\section*{The bound-electron $g$ factor from the Breit--Pauli Hamiltonian}

\subsection*{Conventions and starting point}

We use atomic units, $\hbar=m=e=4\pi\varepsilon_0=1$, in which $c=1/\alpha$ and $\mu_B=1/2$. The nucleus is a spinless point of charge $Z$ and mass $M$, measured in electron masses. The electron is a Dirac particle without anomalous moment, so the model contains no radiative corrections. We assume $Z\alpha\ll1$ and work to first order in $\alpha^2$.

In the uniform field $\mathbf B=B\hat{\mathbf z}$ a particle of charge $q$ has the kinetic momentum $\boldsymbol\pi=\mathbf p-q\mathbf A$, with $\mathbf A(\mathbf r)=\frac12\mathbf B\times\mathbf r$. For a state with $L=0$ and $S=1/2$, the $g$ factor is defined by the energy shift linear in $B$, $\Delta E=g\mu_BBM_S$. Expectation values refer to $M_S=+1/2$, where $\Delta E=gB/4$.

For a fixed nucleus, with $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$, the nonrelativistic Hamiltonian is
\begin{equation}
H_0=\sum_i\left[\frac{(\boldsymbol\sigma_i\cdot\boldsymbol\pi_i)^2}{2}-\frac{Z}{r_i}\right]+\sum_{i<j}\frac1{r_{ij}} .
\end{equation}
The minimally coupled mass-velocity, spin-orbit and spin-other-orbit terms of the Breit--Pauli Hamiltonian are
\begin{equation}
H_{\rm mv}=-\frac{\alpha^2}{8}\sum_i(\boldsymbol\sigma_i\cdot\boldsymbol\pi_i)^4 ,
\end{equation}
\begin{equation}
H_{\rm so}=\frac{\alpha^2}{4}\sum_i\boldsymbol\sigma_i\cdot\left[\left(\frac{Z\mathbf r_i}{r_i^3}-\sum_{j\ne i}\frac{\mathbf r_{ij}}{r_{ij}^3}\right)\times\boldsymbol\pi_i\right],
\end{equation}
\begin{equation}\label{eq:soo}
H_{\rm soo}=\frac{\alpha^2}{2}\sum_{i\ne j}\frac{\boldsymbol\sigma_i\cdot(\mathbf r_{ij}\times\boldsymbol\pi_j)}{r_{ij}^3}.
\end{equation}
Of the remaining terms of order $\alpha^2$, the Darwin and spin-spin terms contain no momenta and hence no $\mathbf A$, and the orbit-orbit term contains no spin.

\subsection*{Problem 1: an operator for $g-2$}

Express $g-2$ as an expectation value in the field-free nonrelativistic state.

\paragraph{Solution.}
The commutator $[\pi_x,\pi_y]=-iB$ gives $(\boldsymbol\sigma\cdot\boldsymbol\pi)^2=\pi^2+\boldsymbol\sigma\cdot\mathbf B$. The part of $H_0$ linear in $B$ is therefore $\frac12(L_z+2S_z)B$, which yields $g=2$. It commutes with the field-free $H_0$, so it has no second-order cross term with the $\alpha^2$ operators. The spin-independent $\alpha^2$ terms linear in $B$ are components of orbital vectors and average to zero for $L=0$.

In $H_{\rm mv}$, the square $(\pi^2+\boldsymbol\sigma\cdot\mathbf B)^2$ supplies the spin-dependent term $2p^2\sigma_zB$. In $H_{\rm so}$ and $H_{\rm soo}$ the field enters through products of the form
\begin{equation}\label{eq:avg}
\mathbf r\times\mathbf A(\mathbf r')=\tfrac12\left[(\mathbf r\cdot\mathbf r')\,\mathbf B-\mathbf r'\,(\mathbf r\cdot\mathbf B)\right]\;\to\;\tfrac13(\mathbf r\cdot\mathbf r')\,\mathbf B .
\end{equation}
The last step keeps the scalar part, since the rank-one and rank-two parts average to zero for $L=0$ by the Wigner--Eckart theorem. Dividing the energy shift by $B/4$ gives
\begin{equation}\label{eq:g}
g-2=\alpha^2\Big\langle\sum_i\sigma_{iz}u_i+\sum_{i\ne j}\sigma_{iz}w_{ij}\Big\rangle ,\qquad u=-p^2+\frac{Z}{3r},
\end{equation}
\begin{equation}\label{eq:w}
w_{ij}=\frac{(2\mathbf r_j-\mathbf r_i)\cdot\mathbf r_{ij}}{3r_{ij}^3}=-\frac1{2r_{ij}}+\frac{r_i^2-r_j^2}{6r_{ij}^3}.
\end{equation}

\subsection*{Problem 2: independent electrons}

Find $g$ for a hydrogen-like $nS$ state, and for $1s^22s$ without electron-electron interaction.

\paragraph{Solution.}
The virial theorem and the energy $-Z^2/(2n^2)$ give $\langle p^2\rangle=\langle Z/r\rangle=Z^2/n^2$. The mass-velocity term then contributes $-(Z\alpha)^2/n^2$ and the spin-orbit term $+(Z\alpha)^2/(3n^2)$, so
\begin{equation}\label{eq:nS}
g=2-\frac23\,\frac{(Z\alpha)^2}{n^2}.
\end{equation}
In $1s^22s$ the two core electrons have opposite $\sigma_z$ and cancel in Eq.~\eqref{eq:g}. The valence electron leaves $g-2=-(Z\alpha)^2/6$.

\subsection*{Problem 3: nuclear recoil}

Find the term of order $1/M$ in $g$ for an ion at rest with $N$ electrons: for a hydrogen-like $nS$ state ($N=1$), and for $1s^22s$ without electron-electron interaction ($N=3$).

\paragraph{Solution.}
Now $\mathbf r_i$ is measured from the nucleus, whose kinetic momentum $\boldsymbol\pi_0$ adds $\pi_0^2/(2M)$ to $H_0$. Equation~\eqref{eq:soo} is the energy of spin $i$ in the magnetic field of a charge $-1$ with velocity $\boldsymbol\pi_j$. A charge $Z$ with velocity $\boldsymbol\pi_0/M$ therefore adds the spin-other-orbit term
\begin{equation}\label{eq:nuc}
H_{\rm nuc}=-\frac{Z\alpha^2}{2M}\sum_i\frac{\boldsymbol\sigma_i\cdot(\mathbf r_i\times\boldsymbol\pi_0)}{r_i^3}.
\end{equation}

Label all particles by $k=0,\dots,N$, with charges $q_k$, mass fractions $f_k$ and positions $\boldsymbol\rho_k$ relative to the centre of mass $\mathbf R$. The total charge is $Q=Z-N$, the dipole moment is $\mathbf d=\sum_kq_k\boldsymbol\rho_k$, and the total momentum is $\mathbf P$. Extracting the factor $\exp[i\mathbf A(\mathbf R)\cdot\mathbf d]$ from the wave function adds the gradient of the phase, $(q_k-Qf_k)\mathbf A(\mathbf R)-f_k\mathbf A(\mathbf d)$, to $\boldsymbol\pi_k$:
\begin{equation}
\boldsymbol\pi_k=f_k\boldsymbol\Pi+(\mathbf p_k-f_k\mathbf P)-\mathbf A(q_k\boldsymbol\rho_k+f_k\mathbf d),\qquad \boldsymbol\Pi=\mathbf P-Q\mathbf A(\mathbf R).
\end{equation}
The kinetic energy now couples the centre of mass to the internal motion through $-2\boldsymbol\Pi\cdot\mathbf A(\mathbf d)/(M+N)$. We define the ion at rest by dropping the terms in $\boldsymbol\Pi$.

With $f=1/(M+N)$ and $\boldsymbol\xi=\sum_j\mathbf r_j$ we have $\boldsymbol\rho_0=-f\boldsymbol\xi$, $\boldsymbol\rho_i=\mathbf r_i-f\boldsymbol\xi$ and $\mathbf d=-(1+Qf)\boldsymbol\xi$. Taking $\mathbf p_i$ from here on as conjugate to $\mathbf r_i$, we obtain
\begin{equation}
\begin{aligned}
\boldsymbol\pi_i&=\mathbf p_i+\mathbf A(\mathbf r_i)+Qf^2\mathbf A(\boldsymbol\xi),\\
\boldsymbol\pi_0&=-\sum_j\mathbf p_j+(1+2Qf-NQf^2)\,\mathbf A(\boldsymbol\xi).
\end{aligned}
\end{equation}
To order $1/M$ the electron momenta keep their fixed-nucleus form. Since $\boldsymbol\pi_0$ enters with a factor $1/M$, it may be replaced by $\sum_j[-\mathbf p_j+\mathbf A(\mathbf r_j)]$.

In $1s^22s$, the terms that couple two different electrons through $\boldsymbol\pi_0$ turn two $s$ orbitals into $p$ orbitals. The resulting states have at most one $1s$ electron and lie above $1s^22s$, so nondegenerate perturbation theory applies. These terms have no diagonal element, and no one-electron operator can restore both orbitals in a cross term, so they drop out at this order.

The one-electron part of $\pi_0^2/(2M)$ introduces the reduced mass $\mu=M/(M+1)$, together with an orbital Zeeman term that annihilates $s$ orbitals. Hence an $ns$ electron has $\langle p^2\rangle=\mu^2Z^2/n^2$ and $\langle Z/r\rangle=\mu Z^2/n^2$. By Eq.~\eqref{eq:avg}, the term \eqref{eq:nuc} adds $-2Z/(3Mr)$ to $u$, so
\begin{equation}
g-2=\frac{(Z\alpha)^2}{n^2}\left(-\mu^2+\frac{\mu}{3}-\frac{2\mu}{3M}\right).
\end{equation}
The three terms contribute $2$, $-1/3$ and $-2/3$ to the coefficient of $1/M$, which gives
\begin{equation}\label{eq:rec}
g=2-\frac23\,\frac{(Z\alpha)^2}{n^2}+\frac{(Z\alpha)^2}{Mn^2}.
\end{equation}
For $1s^22s$ the core again cancels, and Eq.~\eqref{eq:rec} holds with $n=2$.

\subsection*{Problem 4: three Coulomb integrals}

The normalised reduced radial functions of hydrogenic $1s$ and $2s$ orbitals with exponents $b$ and $a$ are
\begin{equation}
\chi_1=2b^{3/2}re^{-br},\qquad \chi_2=\frac{a^{3/2}}{\sqrt2}\,r\left(1-\frac{ar}{2}\right)e^{-ar/2}.
\end{equation}
Let $F(a,b)$ be the Coulomb repulsion of their densities. At $a=b=Z$, evaluate $J=F$, the exchange integral $K$, and $D=(a\partial_a-b\partial_b)F$. Write $D$ as an expectation value.

\paragraph{Solution.}
Rescaling lengths shows that all three are proportional to $Z$, so we evaluate them at $Z=1$. The $1s$ density produces the potential $\phi=1/r-(b+1/r)e^{-2br}$, with $\partial_b\phi=(1+2br)e^{-2br}$. Integrating against $\chi_2^2$ gives
\begin{equation}
F=\frac14-\frac{13}{324}=\frac{17}{81},\qquad b\,\partial_bF=\frac{7}{243}.
\end{equation}
Because $F$ is homogeneous of degree one, Euler's theorem gives $D=F-2b\,\partial_bF$.

The overlap density $\chi_1\chi_2=\sqrt2\,r^2(1-r/2)e^{-3r/2}$ produces the potential $(2\sqrt2/27)(2+3r)e^{-3r/2}$, and $K$ is the integral of their product. Restoring $Z$,
\begin{equation}\label{eq:JKD}
J=\frac{17}{81}Z,\qquad K=\frac{16}{729}Z,\qquad D=\frac{37}{243}Z .
\end{equation}

Finally, $F$ is the average of $1/|\mathbf y_1/a-\mathbf y_2/b|$ over densities of unit exponent, with electron 1 in $2s$ and electron 2 in $1s$. Thus $a\partial_a$ and $b\partial_b$ act on $1/r_{12}$ as $-\mathbf r_1\cdot\nabla_1$ and $-\mathbf r_2\cdot\nabla_2$, and
\begin{equation}\label{eq:D}
D=\left\langle\frac{r_1^2-r_2^2}{r_{12}^3}\right\rangle .
\end{equation}

\subsection*{Problem 5: the two-electron operator}

For a fixed nucleus, evaluate the $w$ term of Eq.~\eqref{eq:g} in the determinant $|1s{\uparrow}\,1s{\downarrow}\,2s{\uparrow}|$.

\paragraph{Solution.}
Each pair contributes through $\sigma_{1z}w_{12}+\sigma_{2z}w_{21}$. This operator is diagonal in the spins, so antiparallel pairs have no exchange term.

For the pair $2s{\uparrow}\,1s{\uparrow}$, Eq.~\eqref{eq:w} gives $w_{12}+w_{21}=-1/r_{12}$, with expectation value $-(J-K)$. For an antiparallel pair the operator is $w_{12}-w_{21}=(r_1^2-r_2^2)/(3r_{12}^3)$. Its average vanishes by symmetry for the core pair and equals $D/3$ for $2s{\uparrow}\,1s{\downarrow}$ by Eq.~\eqref{eq:D}. The sum is
\begin{equation}\label{eq:dir}
\delta g_w=\alpha^2\left[-(J-K)+\frac D3\right]=-\frac{100}{729}\,\alpha^2Z .
\end{equation}

\subsection*{Problem 6: the change of the wave function}

The repulsion changes the wave function at relative order $1/Z$, and $u$ scales as $Z^2$. Find the resulting term of order $\alpha^2Z$ and the total first-order interelectronic shift.

\paragraph{Solution.}
Add $\lambda\sum_i\sigma_{iz}u_i$ to the field-free $H_0$. By the Hellmann--Feynman theorem, the required expectation value is $dE/d\lambda$ at $\lambda=0$. For $\sigma_z=\pm1$ the one-electron Hamiltonian becomes
\begin{equation}
h_\pm=(1\mp2\lambda)\frac{p^2}{2}-\left(1\mp\frac\lambda3\right)\frac Zr .
\end{equation}
Its eigenfunctions are hydrogenic, with exponents
\begin{equation}
\zeta_\pm=Z\,\frac{1\mp\lambda/3}{1\mp2\lambda}=Z\left(1\pm\frac53\lambda\right)+O(\lambda^2).
\end{equation}
The modified Hamiltonian conserves $L$ and $M_S$, so $1s^22s$ does not mix with $1s^22p$ and nondegenerate perturbation theory applies. To first order in the repulsion, the energy shift is
\begin{equation}
E_1(\lambda)=F_c(\zeta_+,\zeta_-)+\frac{\zeta_+}{Z}(J-K)+F(\zeta_+,\zeta_-),
\end{equation}
where $F_c$ is the repulsion of the two $1s$ electrons. Since $F_c$ is symmetric in its arguments, which move in opposite directions, its derivative vanishes at $\lambda=0$. The other two terms give
\begin{equation}\label{eq:wf}
\delta g_u=\alpha^2E_1'(0)=\frac53\,\alpha^2(J-K+D)=\frac{1240}{2187}\,\alpha^2Z .
\end{equation}
Adding Eq.~\eqref{eq:dir} yields the interelectronic shift
\begin{equation}\label{eq:int}
\delta g_u+\delta g_w=\alpha^2\left[\frac23(J-K)+2D\right]=\frac{940}{2187}\,\alpha^2Z .
\end{equation}

\subsection*{Problem 7: lithium-like calcium}

Evaluate $g$ for the $1s^22s$ state of $^{40}$Ca$^{17+}$ ($Z=20$), and its difference from $^{48}$Ca$^{17+}$. Take the atomic masses as 39.9626 amu and 47.9525 amu, and subtract $Z$ electron masses to obtain the nuclear masses.

\paragraph{Solution.}
Equations~\eqref{eq:rec} and \eqref{eq:int} combine to
\begin{equation}\label{eq:final}
g=2-\frac{(Z\alpha)^2}{6}+\frac{940}{2187}\,\alpha^2Z+\frac{(Z\alpha)^2}{4M}.
\end{equation}
This result is of first order in $\alpha^2$. It includes the electron-electron interaction to first order for a fixed nucleus, and the recoil to first order in $1/M$ for independent electrons.

How much does the repulsion change the binding correction as the nuclear charge grows? The plot shows $(g-2)/(Z\alpha)^2$ for $1s^22s$ with a fixed nucleus, adding $\delta g_u$, $\delta g_w$ or both to the independent-electron value $-1/6$. The change of the wave function raises $g$ and outweighs the two-electron operator, which lowers it, so the net shift weakens the binding correction by a fraction that falls as $1/Z$.

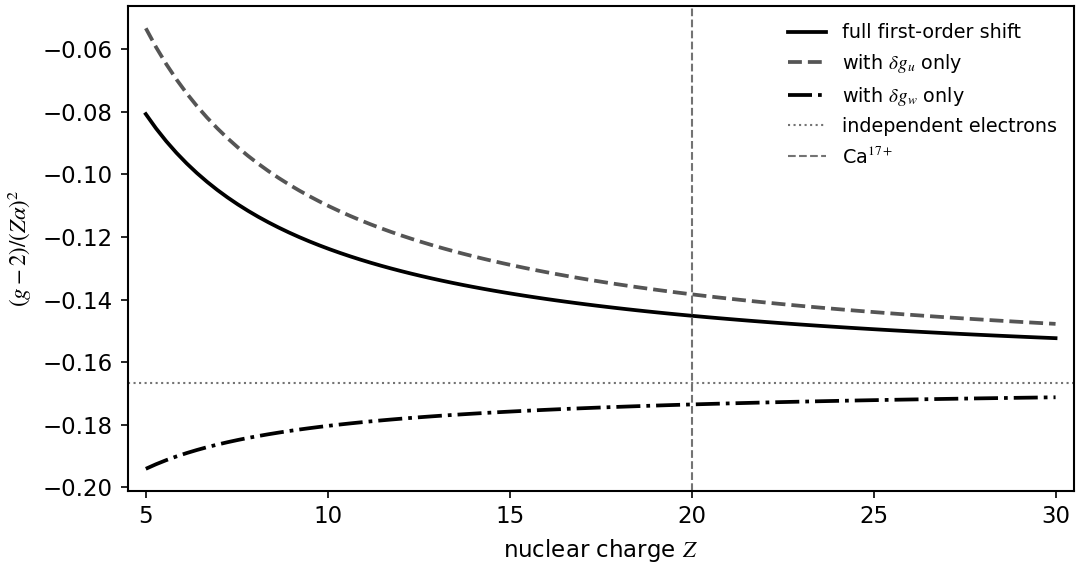

For calcium $Z\alpha=0.1459$, and the nuclear masses are $M_{40}=72827.4$ and $M_{48}=87392.1$. The contributions for $^{40}$Ca$^{17+}$ are:

\begin{center}
\begin{tabular}{llr}
\hline
Contribution & Formula & $10^6\,\delta g$\\
\hline
Mass-velocity & $-(Z\alpha)^2/4$ & $-5325.135$\\
Nuclear spin-orbit & $(Z\alpha)^2/12$ & $1775.045$\\
Two-electron operator & Eq.~\eqref{eq:dir} & $-146.094$\\
Change of the wave function & Eq.~\eqref{eq:wf} & $603.856$\\
Recoil & $(Z\alpha)^2/(4M)$ & $0.073$\\
\hline
Sum & $g-2$ & $-3092.255$\\
\hline
\end{tabular}
\end{center}

The model, with its free-electron value of 2, therefore gives
\begin{equation}
g\left({}^{40}\mathrm{Ca}^{17+}\right)=1.996908.
\end{equation}
The interelectronic shift cancels 12.9\,\% of the binding correction $-(Z\alpha)^2/6$. The nuclear mass enters Eq.~\eqref{eq:final} through the recoil term, so the isotope difference in this model is
\begin{equation}
g_{40}-g_{48}=\frac{(Z\alpha)^2}{4}\left(\frac1{M_{40}}-\frac1{M_{48}}\right),\qquad 10^9\,(g_{40}-g_{48})=12.2.
\end{equation}